# Precession of the Laplace–Runge–Lenz vector in a caesium-like atom

**Question.** An electron orbits a polarisable ionic core. How do the turning angle per orbit and the turning rate of its ellipse respond to a change in the core's polarisability, the angular momentum, the binding energy or the core charge?

## Model

The electron (mass $\mu=m_e$, charge $-q$) moves classically and nonrelativistically, without radiating. The core is a fixed point of charge $Zq$ and polarisability volume $\alpha$. The electron's field $\mathcal E=q/(4\pi\varepsilon_0r^2)$ induces a dipole of energy $-2\pi\varepsilon_0\alpha\mathcal E^2$, so

$$V=-\frac kr-\frac C{r^4},\qquad k=\frac{Zq^2}{4\pi\varepsilon_0},\qquad C=\frac{\alpha q^2}{8\pi\varepsilon_0}.$$

The energy $E<0$ and the angular momentum $\mathbf L=\mathbf r\times\mathbf p\neq0$ are conserved. The unit vector $\hat{\boldsymbol\theta}=\hat{\mathbf L}\times\hat{\mathbf r}$ points in the sense of revolution, and $\dot\theta=L/(\mu r^2)$.

## The Kepler ellipse

Define $\mathbf A=\mathbf p\times\mathbf L-\mu k\hat{\mathbf r}$. Both terms lie in the orbital plane, so $\mathbf A\cdot\mathbf L=0$. For a central force $F\hat{\mathbf r}$, using $d\hat{\mathbf r}/dt=\dot\theta\,\hat{\boldsymbol\theta}$,

$$\dot{\mathbf A}=-\left(F+\frac k{r^2}\right)L\,\hat{\boldsymbol\theta}=\frac{4CL}{r^5}\,\hat{\boldsymbol\theta}.\tag{1}$$

For $C=0$, therefore, $\mathbf A$ is conserved. Squaring it gives $A^2=\mu^2k^2+2\mu EL^2$. With $\theta$ measured from $\mathbf A$, the product $\mathbf A\cdot\mathbf r=L^2-\mu kr$ gives

$$r=\frac{s}{1+e\cos\theta},\qquad s=\frac{L^2}{\mu k},\qquad e=\frac A{\mu k}.$$

This is an ellipse with $\mathbf A$ pointing to the pericentre. Its semi-major axis is $k/(2|E|)$, and its area divided by the areal velocity $L/(2\mu)$ is the period, $T=\pi k\sqrt{\mu/(2|E|^3)}$.

Forming $\mathbf L\times\mathbf A$ gives

$$\mathbf p=\frac{\mathbf L\times\mathbf A}{L^2}+\frac{\mu k}{L}\,\hat{\boldsymbol\theta},$$

so the momentum traces a circle of radius $\mu k/L$.

## Precession to first order

Dividing (1) by $\dot\theta$ gives $d\mathbf A/d\theta=4\mu C\,\hat{\boldsymbol\theta}/r^3$. This push is strongest at the pericentre, where $\hat{\boldsymbol\theta}$ points a quarter turn ahead of $\mathbf A$. We therefore expect $\mathbf A$ to turn forward, with the electron.

Let $\eta=C/(ks^3)$, take $\eta\ll e<1$, and integrate along the unperturbed ellipse. The component along $\mathbf A$ is odd in $\theta$ and cancels. The transverse component is

$$\Delta A_\perp=\frac{4\mu C}{s^3}\int_0^{2\pi}(1+e\cos\theta)^3\cos\theta\,d\theta=\frac{3\pi\mu C}{s^3}\,e\,(4+e^2).$$

Dividing by $A=\mu ke$ gives the angle per orbit and the mean rate:

$$\Delta\varphi_1=3\pi\eta\,(4+e^2),\qquad\Omega=\Delta\varphi_1/T.\tag{2}$$

The centre of the momentum circle turns through the same angle.

Write $L=\lambda\hbar$ and $E=-E_h/(2\nu^2)$, with $E_h$ the hartree, $a_0$ the Bohr radius, and $\lambda$ and $\nu$ continuous. Then

$$\eta=\frac{\alpha Z^2}{2a_0^3\lambda^6},\qquad e^2=1-\frac{\lambda^2}{Z^2\nu^2},\qquad T=2\pi Z\nu^3\frac{\hbar}{E_h}.$$

The reference orbit has $Z=1$, $\lambda$ = 5 and $\nu$ = 20. We assume $\alpha/a_0^3$ = 16 for the caesium-like core, so all numbers below belong to this model. They start from $e$ = 0.968, $\eta$ = 5.12 × 10⁻⁴ and $T$ = 1.22 ps, which give $\Delta\varphi_1$ = 23.8 mrad and $\Omega$ = 19.6 rad/ns.

## Predictions by reasoning

Since $4+e^2$ lies between 4 and 5, we estimate each response from the powers alone: $\Delta\varphi_1\propto\alpha Z^2/\lambda^6$ and $\Omega\propto\alpha Z/(\lambda^6\nu^3)$. In each case the other three parameters stay fixed.

1. **Double $\alpha$.** The push doubles on the same ellipse. Angle and rate both double.
2. **Raise $\lambda$ to 6.** The electron passes farther from the core, since $s\propto L^2$, while the period is unchanged. Angle and rate fall to about 0.335 of their reference values, and slightly lower because $e$ decreases.
3. **Double $\nu$.** The orbit is four times as long, but $s$ is unchanged. Through $e$ the angle rises, by less than the 1.3% that $e\to1$ would give. The period grows eightfold, so the rate falls to about one eighth.
4. **Double $Z$.** Halving $s$ multiplies the push by eight, but $\mathbf A$ is about twice as long, so the angle grows about fourfold. The period doubles, so the rate about doubles.

## Calculation without expansion

Put $u=s/r$ and keep $e^2=1+2EL^2/(\mu k^2)$, with $E$ the total energy. Energy conservation becomes

$$\left(\frac{du}{d\theta}\right)^2=P(u)=e^2-(u-1)^2+2\eta u^4.$$

We take the orbit between the two smallest positive roots, $u_1<1<u_2$. At each pericentre $\mathbf A=\mu k(u_2-1)\hat{\mathbf r}$, so $\mathbf A$ turns by the pericentre advance. Matching coefficients gives $P=(u-u_1)(u_2-u)Q$, where

$$Q=1-2\eta\,(u^2+Su+S^2-u_1u_2),\qquad S=u_1+u_2.$$

Substituting $u=\tfrac12S+\tfrac12(u_2-u_1)\cos\psi$ in the angle $2\int du/\sqrt P$ between successive pericentres gives the advance

$$\Delta\varphi=2\int_0^\pi\left(Q^{-1/2}-1\right)d\psi.\tag{3}$$

On this orbit $0<Q<1$, which proves that the precession is forward beyond first order too. The reference orbit has $\Delta\varphi$ = 24.2 mrad. The table lists ratios to the reference values.

| Change | Angle, estimate | Angle, from (2) | Angle, from (3) | Rate, from (2) |
|---|---|---|---|---|
| $\alpha$ doubled | 2 | 2.000 | 2.030 | 2.000 |
| $\lambda$ raised to 6 | 0.335 | 0.333 | 0.330 | 0.333 |
| $\nu$ doubled | 1 | 1.009 | 1.010 | 0.126 |
| $Z$ doubled | 4 | 4.038 | 4.233 | 2.019 |

All four changes have the predicted sign. The angle (3) exceeds the first-order angle by 1.5% on the reference orbit. The excess drops to 0.48% for the raised $\lambda$, where $\eta$ is smallest, and reaches 6.4% for the doubled charge, where $\eta$ is largest. Doubling $\nu$ changes the angle by 0.97%, so weaker binding slows this precession mainly by lengthening the time between passages of the core.

The angular momentum $\lambda$ is varied in the figure, which compares the angles (2) and (3) for $Z=1$ and $Z=2$ at fixed $\nu$ = 20 and $\alpha/a_0^3$ = 16. At large $\lambda$ the two results merge and fall roughly as $\lambda^{-6}$, with the doubled charge giving about four times the angle. At small $\lambda$, where $\eta$ grows, the full angle rises above the first-order one, and the gap is wider for $Z=2$.

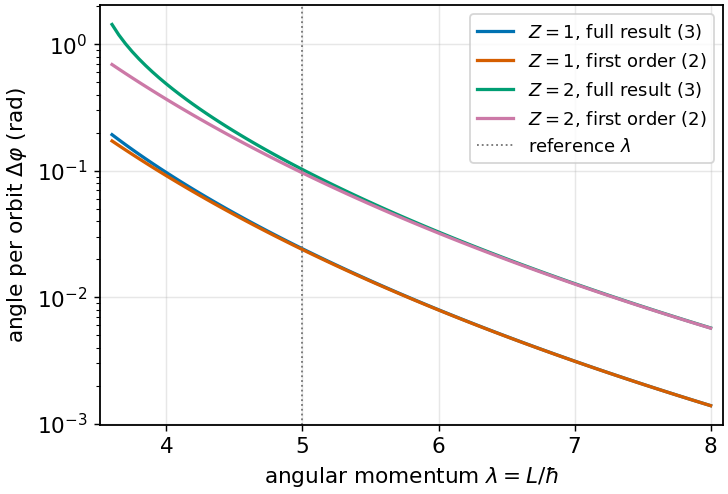

